## Shot noise with a finite transit time: two electrons on a ring of time

A reverse-biased Schottky diode carries electrons that the metal emits one by one into a depleted layer. Each electron induces a current pulse in the outer circuit for as long as it crosses the layer. If the injections form a Poisson process with mean rate $\nu$ and all electrons cross at the same constant velocity in a time $T$, the current noise is

$$
S_I(\omega)=2\nu\,|\hat\imath(\omega)|^2=2eI\left[\frac{\sin(\omega T/2)}{\omega T/2}\right]^2,\qquad I=e\nu .
$$

The first equality is Carson's theorem. A model with two electrons gives the same values at a set of discrete frequencies.

**Conventions.** The elementary charge is $e>0$, and currents count positive in the direction that the electron pulses produce. The pulse transform is $\hat\imath(\omega)=\int i(t)\,e^{-i\omega t}\,dt$, where $i$ in the exponent is the imaginary unit. $S_I$ is one-sided: its integral over $f=\omega/2\pi>0$ is the variance of the current.

### The diode and its pulse

Take an n-type GaAs layer between a metal and a heavily doped n-type contact, both treated as parallel conducting plates at fixed potentials. The assumed parameters are a thickness $d=$ 1000 nm, a donor density $N_D=$ 10¹⁵ cm$^{-3}$, a total potential drop $V=$ 5 V (built-in plus applied) and an electron velocity $v=$ 10⁷ cm/s. The static dielectric constant is $\varepsilon_r=$ 12.87 (compiled value, Rakita 2019).

With all donors ionised and the mobile charge neglected in Poisson's equation, the field at distance $x$ from the metal points towards the metal and has the magnitude

$$
E(x)=\frac{V}{d}+\frac{eN_D}{\varepsilon_r\varepsilon_0}\left(\frac d2-x\right).
$$

Its smallest value, at $x=d$, is $(V-V_p)/d$ with $V_p=eN_Dd^2/(2\varepsilon_r\varepsilon_0)=$ 0.703 V. Since $V>V_p$, the layer is depleted throughout and the field drives electrons away from the metal everywhere in it.

By the Ramo–Shockley theorem, an electron moving at velocity $v$ between the plates induces the current $ev/d$. The fixed donors do not move and induce none. The pulse is therefore a rectangle,

$$
i(t)=\frac eT\quad(0<t<T),\qquad T=\frac dv=\text{10.0 ps},
$$

with area $e$ and transform

$$
\hat\imath(\omega)=\frac eT\int_0^T e^{-i\omega t}dt
= e\,e^{-i\omega T/2}\,\frac{\sin(\omega T/2)}{\omega T/2}.
$$

### The two-electron model

Let time be a ring of circumference $\Theta$: a pulse that runs past the end of the record continues at its beginning. Two electrons are injected at times $t_1$ and $t_2$, independent and uniformly distributed over the ring. The mean current is $I=2e/\Theta$.

The current is periodic, so it has Fourier coefficients at $\omega_k=2\pi k/\Theta$:

$$
c_k=\frac1\Theta\int_0^\Theta I(t)\,e^{-i\omega_kt}dt
=\frac{\hat\imath(\omega_k)}{\Theta}\left(e^{-i\omega_kt_1}+e^{-i\omega_kt_2}\right).
$$

The squared modulus of the bracket is $2+2\cos\omega_k(t_1-t_2)$. For $k\ge1$ the cosine averages to zero over the injection times, which leaves

$$
\langle|c_k|^2\rangle=\frac{2}{\Theta^2}\,|\hat\imath(\omega_k)|^2 .
$$

The terms $k$ and $-k$ together contribute $2\langle|c_k|^2\rangle$ to the variance. Neighbouring lines are $1/\Theta$ apart in frequency, so the spectral density assigned to line $k$ is

$$
S_k=2\Theta\langle|c_k|^2\rangle
=2\,\frac{2}{\Theta}\,|\hat\imath(\omega_k)|^2
=2eI\left[\frac{\sin(\omega_kT/2)}{\omega_kT/2}\right]^2 .
$$

This is the general formula at $\omega=\omega_k$, with the rate $\nu=2/\Theta$. One electron would give the same form with $I=e/\Theta$, but without a cross term. Two is the smallest number for which the independence of the injections enters.

### Numbers

Choose $\Theta=4T=$ 40.0 ps. Then $I=$ 8.01 nA, $2eI=$ 2.57 × 10⁻²⁷ A$^2$/Hz, and $\omega_kT/2=\pi k/4$.

| $k$ | $f_k$ (GHz) | $S_k/2eI$, closed form | $S_k/2eI$ | $S_k$ (A$^2$/Hz) |
|---|---|---|---|---|
| 1 | 25.0 | $8/\pi^2$ | 0.811 | 2.08 × 10⁻²⁷ |
| 2 | 50.0 | $4/\pi^2$ | 0.405 | 1.04 × 10⁻²⁷ |
| 3 | 75.0 | $8/(9\pi^2)$ | 0.0901 | 2.31 × 10⁻²⁸ |
| 4 | 100 | $0$ | 0 | 0 |

The fourth line vanishes because one transit then lasts a full period, over which the oscillating factor integrates to zero for each pulse separately.

### The general statement

Now let the injections be a Poisson process on the whole time axis. The number $dN(s)$ injected in a short interval $ds$ has mean and variance $\nu\,ds$, and the numbers in disjoint intervals are independent. The current is $I(t)=\int i(t-s)\,dN(s)$, so its autocovariance is

$$
C(\tau)=\nu\int i(t)\,i(t+\tau)\,dt .
$$

The Wiener–Khinchin theorem gives $S_I=2\int C(\tau)e^{-i\omega\tau}d\tau=2\nu|\hat\imath(\omega)|^2$, which is Carson's theorem. For the rectangular pulse, two copies shifted by $\tau$ overlap for a time $T-|\tau|$. Thus $C(\tau)=\nu(e/T)^2(T-|\tau|)$ for $|\tau|<T$ and zero beyond, and

$$
S_I(\omega)=\frac{4\nu e^2}{T^2}\int_0^T(T-\tau)\cos\omega\tau\,d\tau
=\frac{4\nu e^2}{T^2}\,\frac{1-\cos\omega T}{\omega^2}
=2eI\left[\frac{\sin(\omega T/2)}{\omega T/2}\right]^2 .
$$

As $\omega\to0$ this tends to Schottky's value $2eI$. It falls to half that value where $\sin x=x/\sqrt2$, with $x=\omega T/2$. The sine is concave on $0<x<\pi$, so it meets this line through the origin once there, at $x=$ 1.39. For the model diode this is $f=x/(\pi T)=$ 44.3 GHz, and the first zero lies at $f=1/T=$ 100 GHz.

### What the two models share and where they differ

At equal mean current the two spectra agree at every $f_k$ with $k\ge1$. The difference sits at zero frequency. The ring with two electrons carries the charge $2e$ in every record, so $c_0=2e/\Theta$ does not fluctuate.

The lines $k=1$ to 8 of the two-electron ring lie on the continuous spectrum of Poisson injection, including its zeros at $f=1/T$ and $2/T$. Both are plotted as spectral density divided by $2eI$ against frequency, for $T=$ 10.0 ps and $\Theta=$ 40.0 ps; the line at zero frequency is left out.

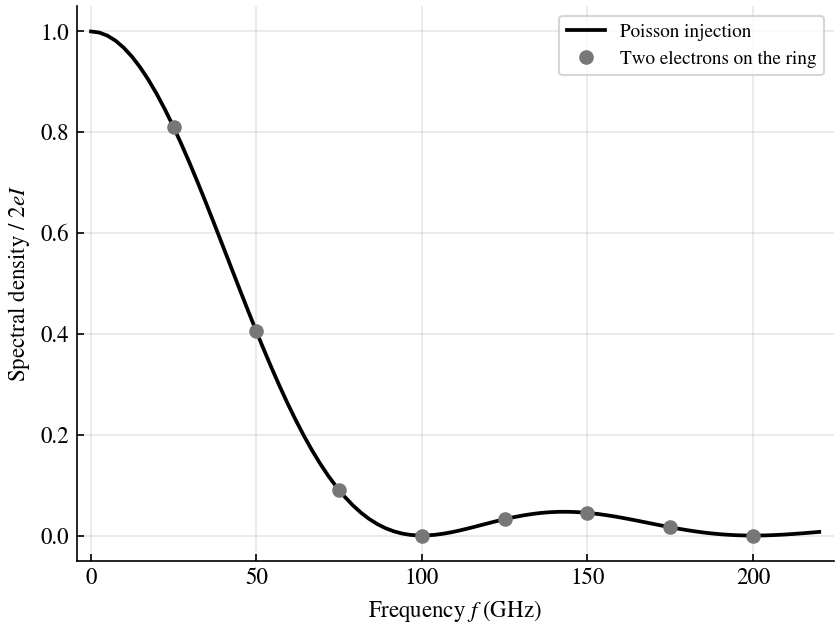

The variance shows what is missing. With $\Theta=4T$, each electron is in transit at a given instant with probability $1/4$. The number in transit is binomial with variance $2\cdot\frac14\cdot\frac34=\frac38$, and the current variance is $\frac38(e/T)^2$. The lines add up to the same amount. Odd $k$ contribute $\sum 8/(\pi k)^2=1$ to $\sum_k S_k/2eI$, the values $k=2,6,10,\dots$ contribute $\frac12$, and multiples of 4 contribute nothing. Hence

$$
\frac1\Theta\sum_{k\ge1}S_k=\frac{2eI}{\Theta}\cdot\frac32=\frac{6e^2}{\Theta^2}=\frac38\left(\frac eT\right)^2 .
$$

For Poisson injection on the open time axis the variance is $C(0)=\nu e^2/T=\frac12(e/T)^2$, since $\nu T=\frac12$.

The gap closes when the number $M$ of electrons on the ring is itself drawn from a Poisson distribution of mean 2. For $k\ge1$ the cross terms still average to zero, and $\langle|c_k|^2\rangle=\langle M\rangle|\hat\imath(\omega_k)|^2/\Theta^2$ is unchanged. The coefficient $c_0=eM/\Theta$ now has variance $2e^2/\Theta^2=\frac18(e/T)^2$, which supplies the missing part. The corresponding density, $2\Theta\,\mathrm{Var}(c_0)=4e^2/\Theta=2eI$, is the general formula at $\omega=0$.

Independent injection times thus fix the spectrum at the nonzero line frequencies, while the Poisson statistics of the count fix its value at zero frequency. The transit-time factor comes from the shape of a single pulse.